**Reading the junction phase of sample X from its absorption curve**

You can get the phase difference $\varphi_0$ across the barrier from the height of the absorption step. Go to the dotted line in panel (b), where a photon first has enough energy to break a pair, and compare where the thick black and teal curves start.

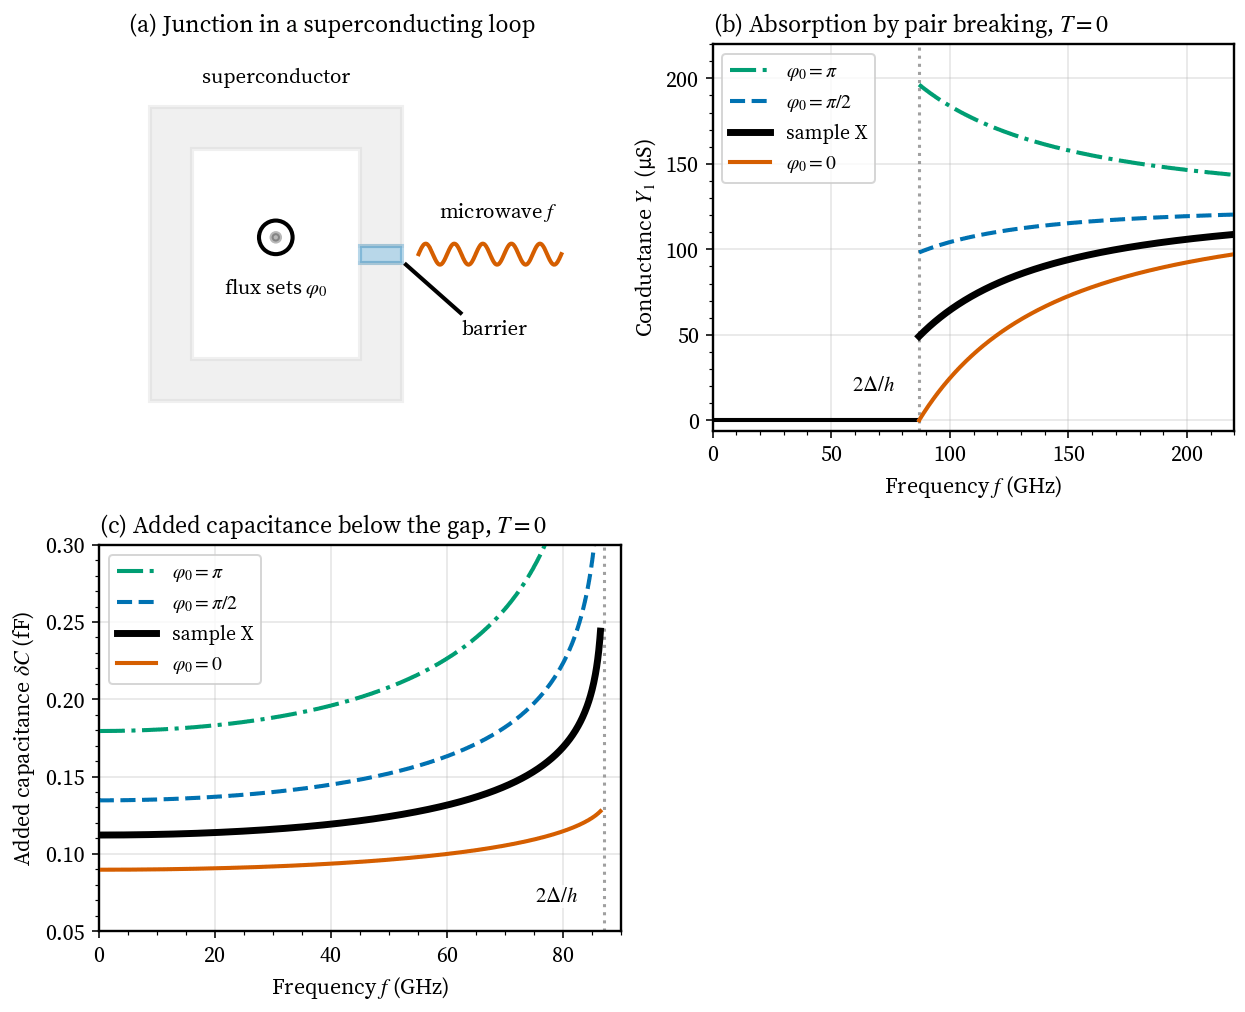

At that threshold, two tunnelling contributions interfere, and the conductance jumps to a height proportional to $1-\cos\varphi_0$. The teal curve has $\cos\varphi_0=-1$, so its factor is 2. Call the black starting height divided by the teal one $r$. Then

$$\cos\varphi_0 = 1-2r .$$

I read $r\approx 1/4$, which gives $\cos\varphi_0\approx 0.5$ and a phase of about 60°.

You can check this at the left edge of panel (c). There the added capacitance goes as $3-\cos\varphi_0$, so height is linear in the cosine. Orange marks $\cos\varphi_0=1$ and blue marks 0; where black sits between them gives you the cosine again.

Both readings leave +60° and −60° open, because the cosine is the same. The direction of the supercurrent would decide.

All the curves, sample X included, are calculated for one weakly tunnelling junction with equal gaps at zero temperature. For your own data, use reference curves with the same gap and normal resistance.